# Slowest decay of excess interstitials between two imperfect oxide sinks

## Premises

**Student:** A silicon film between two oxides holds an excess of interstitials after an implant. From the thickness $L$ and the interstitial diffusivity $D_I$ I can form one time, $L^2/D_I$. Why should the excess decay with any other?

**Lecturer:** Because your time contains no property of the interfaces, and an interstitial that reaches an interface has still to be removed there. We need a model with both steps. Let the film occupy $0\le x\le L$, with the top interface ($j=1$) at $x=0$ and the buried oxide ($j=2$) at $x=L$. Write $C_I$ for the concentration of free interstitials, $C_I^*$ for its equilibrium value, and $u(x,t)=C_I-C_I^*$ for the excess. We use four premises.

1. The film is uniform in its plane and has a fixed thickness. Its temperature is uniform and constant for $t\ge0$, and $D_I$ and $C_I^*$ are constants.
2. Interstitials move by Fick's law, with flux $J=-D_I\,\partial u/\partial x$ counted positive toward increasing $x$. Inside the film they are neither created, trapped nor annihilated for $t>0$.
3. Interface $j$ removes a net number $k_ju$ of interstitials per unit area and time, with $u$ taken at that interface. The recombination velocities $k_1$ and $k_2$ are constant, positive and finite. A finite $k_j$ is what we mean by an imperfect sink.
4. The initial excess $g(x)=u(x,0)$ is continuous, nowhere negative and not identically zero.

**Student:** I object to the third premise. An interface cannot tell which interstitials belong to the excess.

**Lecturer:** It does not have to. Let it capture $k_jC_I$ per unit area and time, and let it emit at a constant rate. Capture and emission cancel in equilibrium, so the emission rate is $k_jC_I^*$, and the net removal is $k_j(C_I-C_I^*)=k_ju$. The premise thus includes that both interfaces are in equilibrium with the same $C_I^*$.

By the second premise, conservation of interstitials reads $\partial u/\partial t=-\partial J/\partial x$, which gives

$$\frac{\partial u}{\partial t}=D_I\frac{\partial^2u}{\partial x^2}.\tag{1}$$

At each interface the flux that leaves the film equals the rate of removal: $-J(0,t)=k_1u(0,t)$ and $J(L,t)=k_2u(L,t)$. With the sink parameters $h_j=k_j/D_I$, which are inverse lengths, these conditions become

$$\frac{\partial u}{\partial x}\Big|_{0}=h_1u(0,t),\qquad \frac{\partial u}{\partial x}\Big|_{L}=-h_2u(L,t).\tag{2}$$

**Student:** Both interfaces are sinks, yet the signs differ.

**Lecturer:** The outward direction is $-x$ at the top and $+x$ at the bottom, so both conditions say that a positive excess falls toward the interface. Check them on the excess per unit area, $N(t)=\int_0^Lu\,dx$. Integrating (1) across the film and inserting (2) gives

$$\frac{dN}{dt}=-k_1u(0,t)-k_2u(L,t).\tag{3}$$

Each interface contributes a loss.

**Student:** Then I can finish now. I take the excess to be uniform, $u=N/L$, and (3) gives an exponential decay with the time $L/(k_1+k_2)$.

**Lecturer:** A uniform profile has no gradient, so it carries no flux to the interfaces, and it violates (2) unless $u=0$. We have to find the profile along with the time. Let us keep your candidate under the name

$$\tau_w=\frac{L}{k_1+k_2}$$

and derive how it is related to the decay time of the model.

## The modes

**Lecturer:** Look for solutions that keep their shape, $u=X(x)\,e^{-t/\tau}$. With $\lambda=1/(D_I\tau)$, equations (1) and (2) become

$$-X''=\lambda X,\qquad X'(0)=h_1X(0),\qquad X'(L)=-h_2X(L).\tag{4}$$

This is a regular Sturm–Liouville problem: the interval is finite, the coefficients are constant, and each end has its own real, homogeneous boundary condition. By the Sturm–Liouville theorem the eigenvalues are real and form an increasing sequence without upper bound. The eigenfunctions can be taken real, and they are complete among the square-integrable functions on the interval.

**Student:** Real does not mean positive. A negative $\lambda$ would make the excess grow, and $\lambda=0$ would let it stay forever.

**Lecturer:** Multiply the differential equation by $X$, integrate by parts, and use both boundary conditions:

$$\lambda\int_0^LX^2dx=\int_0^LX'^2dx+h_1X(0)^2+h_2X(L)^2.$$

No term on the right is negative. For their sum to vanish, $X$ would have to be constant and zero at the ends, hence zero everywhere. Every eigenvalue is therefore positive, and we may write $\lambda=q^2$ with $q>0$.

The general solution of the differential equation is then $X=A\cos qx+A'\sin qx$. The top condition requires $qA'=h_1A$. Since $A=0$ would make $X$ vanish, we may set $A=1$:

$$X=\cos qx+\frac{h_1}{q}\sin qx.$$

The bottom condition, $X'(L)+h_2X(L)=0$, now reads

$$(h_1+h_2)\cos qL-\Big(q-\frac{h_1h_2}{q}\Big)\sin qL=0.\tag{5}$$

Multiplying by $q$ and rearranging gives

$$(q^2-h_1h_2)\sin qL=q\,(h_1+h_2)\cos qL.\tag{6}$$

Each positive root belongs to one mode, with the decay time $1/(D_Iq^2)$. Exchanging $h_1$ and $h_2$ leaves (6) unchanged, so turning the film over leaves the decay times unchanged.

**Student:** But $q=0$ satisfies (6). There is the infinite lifetime that you have just excluded.

**Lecturer:** That root entered when we multiplied by $q$. As $q\to0$, the left side of (5) tends to $h_1+h_2+h_1h_2L$, which is positive. You get the same answer by solving (4) with $\lambda=0$: the top condition selects the straight line $1+h_1x$, and the bottom condition then demands $h_1+h_2+h_1h_2L=0$. So zero is no eigenvalue, and the result has to name the smallest *positive* root.

## Locating the roots

**Student:** I would divide and write $\tan qL=q(h_1+h_2)/(q^2-h_1h_2)$. Now both sides have poles. How do I know which crossing is the first, or that I have missed none?

**Lecturer:** Your division loses a root if $\cos qL$ and $q^2-h_1h_2$ vanish together. We can avoid it by giving each interface a phase,

$$\varphi_j=\arctan\frac{h_j}{q},\qquad 0<\varphi_j<\frac{\pi}{2},$$

so that $\cos\varphi_j=q/\sqrt{q^2+h_j^2}$ and $\sin\varphi_j=h_j/\sqrt{q^2+h_j^2}$. Let $W=\sqrt{(q^2+h_1^2)(q^2+h_2^2)}$. The addition theorems give

$$\cos(\varphi_1+\varphi_2)=\frac{q^2-h_1h_2}{W},\qquad \sin(\varphi_1+\varphi_2)=\frac{q(h_1+h_2)}{W}.$$

These are the two coefficients in (6), divided by the positive quantity $W$. Equation (6) is therefore equivalent to $\sin\theta=0$, where

$$\theta(q)=qL-\varphi_1-\varphi_2.$$

As $q\to0$ both phases tend to $\pi/2$, so $\theta\to-\pi$. As $q\to\infty$, $\theta$ grows without bound. In between its slope is positive:

$$\theta'(q)=L+\frac{h_1}{q^2+h_1^2}+\frac{h_2}{q^2+h_2^2}.\tag{7}$$

Hence $\theta$ passes once through each of the values $0,\pi,2\pi,\dots$, and the positive roots of (6) are given by

$$q_nL=n\pi+\arctan\frac{h_1}{q_n}+\arctan\frac{h_2}{q_n},\qquad n=0,1,2,\dots\tag{8}$$

The two phases add up to something between $0$ and $\pi$, so

$$n\pi<q_nL<(n+1)\pi.$$

The smallest positive root $q_0$ is thus the single root with $0<qL<\pi$. We write $\tau_n=1/(D_Iq_n^2)$, so that $\tau_0>\tau_1>\tau_2>\dots$; the index $n$ counts modes and the index $j$ counts interfaces.

**Student:** What have the phases to do with the profile?

**Lecturer:** Multiply our $X$ by the constant $\cos\varphi_1$. It becomes

$$X_n(x)=\cos(q_nx-\varphi_1),\tag{9}$$

with the phases evaluated at $q_n$. By (8) the argument of the cosine runs from $-\varphi_1$ at the top to $n\pi+\varphi_2$ at the bottom. For $n=0$ it stays between $-\pi/2$ and $\pi/2$, so $X_0$ is positive throughout the film. It has its maximum at $x=\varphi_1/q_0$ and takes the values $\cos\varphi_1$ and $\cos\varphi_2$ at the two interfaces. The weaker sink has the smaller phase and therefore the larger excess next to it.

## Why the slowest mode decides the final decay

**Student:** An implant need not leave a cosine. And if the initial profile happens to contain none of $X_0$, your $\tau_0$ never appears.

**Lecturer:** The fourth premise rules that out, as the expansion in modes will show. For two different modes, (4) gives

$$(q_n^2-q_m^2)\int_0^LX_nX_m\,dx=\big[X_nX_m'-X_mX_n'\big]_0^L=0.$$

The bracket vanishes at each end because both functions obey the same boundary condition there. The modes are therefore orthogonal. Their norms follow from (9) and (8):

$$M_n=\int_0^LX_n^2\,dx=\frac L2+\frac{\sin2\varphi_1+\sin2\varphi_2}{4q_n}=\frac{\theta'(q_n)}{2},\tag{10}$$

where the last step uses $\sin2\varphi_j=2q_nh_j/(q_n^2+h_j^2)$ and (7). In the same way their integrals are

$$I_n=\int_0^LX_n\,dx=\frac{\sin\varphi_1+(-1)^n\sin\varphi_2}{q_n}.\tag{11}$$

Now project the solution on one mode, $b_n(t)=\int_0^LuX_n\,dx$. Differentiate with respect to time, insert (1), and integrate by parts twice. The boundary terms cancel because $u$ and $X_n$ obey the same conditions, which leaves $db_n/dt=-D_Iq_n^2\,b_n$. Each projection decays with its own time, and completeness gives

$$u(x,t)=\sum_{n=0}^\infty a_nX_n(x)\,e^{-t/\tau_n},\qquad a_n=\frac1{M_n}\int_0^LgX_n\,dx.\tag{12}$$

In $a_0$ the positive function $X_0$ multiplies a continuous function that is nowhere negative and somewhere positive. Hence $a_0>0$ for every initial profile that we admit.

**Student:** Each of the other terms dies faster, but there are infinitely many of them. Their sum might still compete.

**Lecturer:** Then let us bound the sum. Call it $r(x,t)$, the series (12) without its first term. Orthogonality, the inequality $\tau_n\le\tau_1$ for $n\ge1$, and Parseval's identity for $g$ give

$$\int_0^Lr^2dx=\sum_{n\ge1}a_n^2M_n\,e^{-2t/\tau_n}\le e^{-2t/\tau_1}\int_0^Lg^2dx.$$

The Cauchy–Schwarz inequality says that $(\int r\,dx)^2\le L\int r^2dx$. Therefore

$$\Big|N(t)-a_0I_0\,e^{-t/\tau_0}\Big|\le e^{-t/\tau_1}\Big(L\int_0^Lg^2dx\Big)^{1/2}.$$

Relative to the first term, whose coefficient $a_0I_0$ is positive, this bound falls as $\exp[-t(1/\tau_1-1/\tau_0)]$ and tends to zero. We have our main result: under the four premises the excess decays finally as

$$N(t)\sim a_0I_0\,e^{-t/\tau_0},\qquad \boxed{\tau_0=\frac{1}{D_Iq_0^2}}\tag{13}$$

where $q_0$ is the smallest positive root of (6). The initial profile sets the amplitude. The time is fixed by $L$, $D_I$, $k_1$ and $k_2$.

**Student:** "Finally" could mean after almost everything has gone. How much of the excess decays with that time?

**Lecturer:** That depends on $g$, so take a uniform start as a definite case. Then $a_n=gI_n/M_n$ and $N(0)=gL$, and integrating (12) gives

$$\frac{N(t)}{N(0)}=\sum_{n=0}^\infty w_n\,e^{-t/\tau_n},\qquad w_n=\frac{I_n^2}{LM_n}.\tag{14}$$

No weight is negative, and Parseval's identity for a constant function says that the weights add up to 1. So $w_0$ is the fraction you ask for, and the faster modes together hold at most the fraction $(1-w_0)\,e^{-t/\tau_1}$ of the initial excess at time $t$.

## Weak sinks

**Student:** I still want my $\tau_w$ back when the sinks are weak. But weak compared with what? A velocity is not small by itself.

**Lecturer:** Compare it with $D_I/L$. Define the pure numbers

$$B_j=h_jL=\frac{k_jL}{D_I},\qquad S=B_1+B_2,\qquad z=q_0L.$$

Each $B_j$ is the ratio of the diffusion time $L^2/D_I$ to the removal time $L/k_j$. In these variables $\tau_0=L^2/(D_Iz^2)$ and $\tau_w=L^2/(D_IS)$, and (6) reads

$$(z^2-B_1B_2)\sin z=Sz\cos z,\qquad 0<z<\pi.\tag{15}$$

By weak sinks we mean $S\ll1$, which is a condition on both interfaces.

**Student:** And now you will expand for small $z$, before you have shown that $z$ is small.

**Lecturer:** We show it first. For positive $y$ we have $\arctan y<y$. Equation (8) with $n=0$ then gives $z<B_1/z+B_2/z$, that is,

$$z^2<S.$$

For a bound on the other side, note that $0<\sin z<z$ in the interval of (15). Dropping the term with $B_1B_2$ thus increases the left side, and

$$Sz\cos z<z^2\sin z<z^3.$$

Divide by $z$ and use $\cos z>1-z^2/2$. This gives $S(1-z^2/2)<z^2$, and division by $Sz^2$ turns it into $1/z^2<1/S+1/2$. Multiplying the two bounds on $1/z^2$ by $L^2/D_I$, we obtain

$$\frac{L}{k_1+k_2}<\tau_0<\frac{L}{k_1+k_2}+\frac{L^2}{2D_I}.\tag{16}$$

Neither step assumed anything about the size of $S$. Dividing by $\tau_w$ gives $1<\tau_0/\tau_w<1+S/2$, so

$$\tau_0\sim\frac{L}{k_1+k_2}\qquad(S\to0).\tag{17}$$

Your candidate is a lower bound for sinks of any strength, and it is the limit for weak ones.

**Student:** So the uniform profile gives the right limit, although it violates the boundary conditions. And the diffusivity has dropped out of a diffusion problem.

**Lecturer:** Both facts follow from the shape of the mode. The argument of the cosine in $X_0$ is smaller in magnitude than $\varphi_1+\varphi_2=z$, so $X_0$ lies between $1-z^2/2$ and 1, and hence between $1-S/2$ and 1. The gradient that (2) requires is there, but the variation it produces across the film vanishes with $S$. Both interface values in (3) then approach $N/L$, and the rate of loss is set by $k_1+k_2$.

The diffusivity returns in the next order. Let $p=k_1k_2/(k_1+k_2)^2$, so that $B_1B_2=pS^2$, and let $S\to0$ at fixed $p$. Dividing (15) by $\sin z$ and expanding gives

$$z^2-pS^2=Sz\cot z=S\Big[1-\frac{z^2}{3}+O(z^4)\Big].$$

Because $z^2<S$, this shows first that $z^2=S+O(S^2)$. Putting that into the bracket yields

$$z^2=S-\Big(\frac13-p\Big)S^2+O(S^3).$$

The reciprocal is $1/z^2=1/S+1/3-p+O(S)$, and therefore

$$\tau_0=\frac{L}{k_1+k_2}+\frac{L^2}{D_I}\Big[\frac13-\frac{k_1k_2}{(k_1+k_2)^2}+O(S)\Big].\tag{18}$$

Since $(k_1+k_2)^2-4k_1k_2=(k_1-k_2)^2$, we have $0<p\le1/4$. The coefficient of $L^2/D_I$ is $1/12$ for equal sinks and approaches $1/3$ as one sink takes over. At this order, a given total $k_1+k_2$ gives the shortest $\tau_0$ when it is shared equally.

## Changing the sinks

**Student:** Where has my first guess gone, the time $L^2/D_I$?

**Lecturer:** It belongs to the opposite limit. Since $z<\pi$, letting both $B_j$ grow without bound drives both phases $\arctan(B_j/z)$ to $\pi/2$. Then $z\to\pi$, and $\tau_0$ approaches from above the time for perfect sinks,

$$\tau_p=\frac{L^2}{\pi^2D_I}.$$

At fixed $k_j$ and $D_I$ the $B_j$ are proportional to $L$. The same pair of interfaces therefore gives a time proportional to $L$ in the limit of a thin film and proportional to $L^2$ in the limit of a thick one.

**Student:** Suppose I treat the top interface and leave the buried one alone. Can I make the lifetime as long as I like?

**Lecturer:** Differentiate the condition $\theta=0$ with respect to one sink parameter. At fixed $q$ we have $\partial\varphi_j/\partial h_j=q/(q^2+h_j^2)$, so

$$\frac{\partial q_0}{\partial h_j}=\frac{q_0}{(q_0^2+h_j^2)\,\theta'(q_0)}>0.\tag{19}$$

Weakening either sink lowers $q_0$ and lengthens $\tau_0$. But as $k_1\to0$ the top phase vanishes, and (8) becomes $z=\arctan(B_2/z)$, or

$$z\tan z=B_2,\qquad 0<z<\frac{\pi}{2}.\tag{20}$$

This root is positive. It gives the decay time under a reflecting top, which is a ceiling set by the buried oxide.

**Student:** Then why not solve (20) for each interface separately and add the two rates? They add in (17).

**Lecturer:** Try it for two perfect sinks. Each one-sided problem has $z\to\pi/2$, so your sum of rates would be $\pi^2D_I/(2L^2)$, which is half of $1/\tau_p$. The rates do not add in general, because each sink changes the profile that the other one sees.

The profile also decides how the loss is shared. In the slowest mode the two terms of (3) are proportional to $k_j\cos\varphi_j=D_Iq_0\sin\varphi_j$, so the top interface takes the share

$$f_1=\frac{\sin\varphi_1}{\sin\varphi_1+\sin\varphi_2}.\tag{21}$$

For weak sinks both $\cos\varphi_j$ tend to 1, and this share tends to $k_1/(k_1+k_2)$.

## A silicon-on-insulator film with a nitrided top

**Lecturer:** Take a model film of thickness $L$ = 100 nm with a uniform initial excess. At the annealing temperature we assume $D_I$ = 2 × 10⁻¹¹ cm²/s. We assume $k_1$ = 4 nm/s for the nitrided top interface and $k_2$ = 40 nm/s for the buried oxide, and we assume that a top interface without nitridation would have the same velocity as the buried one. All these values, including the choice of the nitrided interface as the weaker sink, are parameters of the model, and the results are the model's.

They give $L^2/D_I$ = 5 s, $B_1$ = 0.200, $B_2$ = 2 and $S$ = 2.20.

**Student:** Then $S$ exceeds 1, and I may not use (17), although the top sink by itself has $B_1<1$.

**Lecturer:** So we solve (8) with $n=0$,

$$z=\arctan\frac{B_1}{z}+\arctan\frac{B_2}{z},$$

between $0$ and $\pi$. The root is $z$ = 1.197, with the phases $\varphi_1$ = 0.166 and $\varphi_2$ = 1.031 in radians. Equation (13) gives $\tau_0$ = 3.49 s, which we can set beside our bounds and our expansion.

| Expression | Time (s) |
|---|---|
| Perfect sinks, lower bound $\tau_p$ | 0.507 |
| Weak sinks, lower bound $\tau_w$ | 2.27 |
| Slowest mode, $\tau_0$ from (13) | 3.49 |
| Expansion (18) without its $O(S)$ term | 3.53 |
| Upper bound in (16) | 4.77 |

The decay time is 1.54 times the weak-sink value and 6.89 times the value for perfect sinks.

The slowest decay time $\tau_0$ is plotted against the thickness $L$, together with its three bounds, at fixed $D_I$ = 2 × 10⁻¹¹ cm²/s, $k_1$ = 4 nm/s and $k_2$ = 40 nm/s. In thin films it follows $\tau_w$, proportional to $L$, and in thick films it approaches $\tau_p$, proportional to $L^2$. Our film of 100 nm lies in the crossover, where both limits underestimate the time.

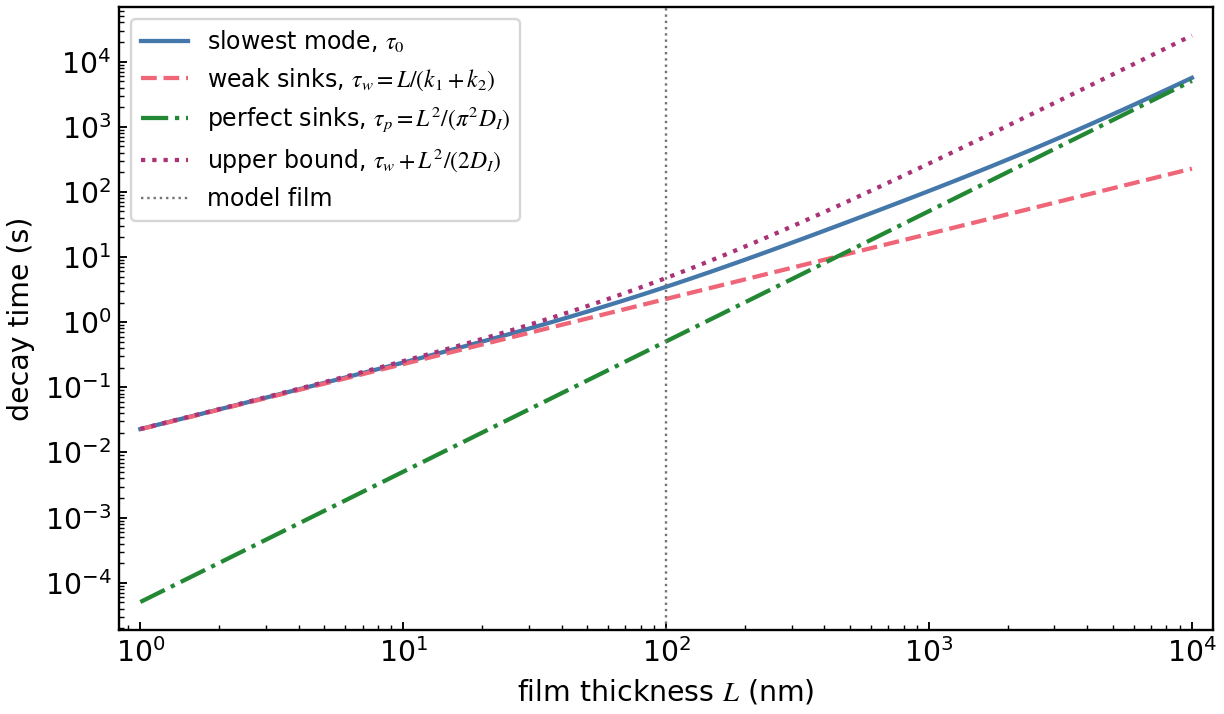

**Student:** What does the slowest mode look like, compared with my uniform profile?

**Lecturer:** Its maximum lies 13.8 nm below the top interface. Relative to that maximum, the excess is 0.986 at the top and 0.514 at the buried oxide. The stronger sink works on the smaller concentration, and by (21) the nitrided interface takes the share $f_1$ = 0.161 of the loss. That is more than the share 0.0909 which a uniform profile would give it.

**Student:** And how soon is one exponential enough?

**Lecturer:** The next root of (8) is $q_1L$ = 3.692, so $\tau_1$ = 0.367 s. Equations (10), (11) and (14) give the slowest mode the weight $w_0$ = 0.971. At $t=\tau_0$ that mode still holds the fraction 0.357 of the initial excess, while all faster modes together hold at most 2.1 × 10⁻⁶.

**Student:** Then what has the nitridation changed in this model? The weak-sink formula says that it lengthens the decay by the factor $2k_2/(k_1+k_2)$ = 1.82.

**Lecturer:** Without it we have $B_1=B_2$, the root of (8) is $z$ = 1.721, and the decay time is 1.69 s. Lowering the top velocity to its assumed nitrided value raises this to 3.49 s, by the factor 2.07, which is larger than your estimate. By (19) and (20), no further weakening of the top interface can raise the decay time of this film above 4.31 s, the ceiling set by its buried oxide.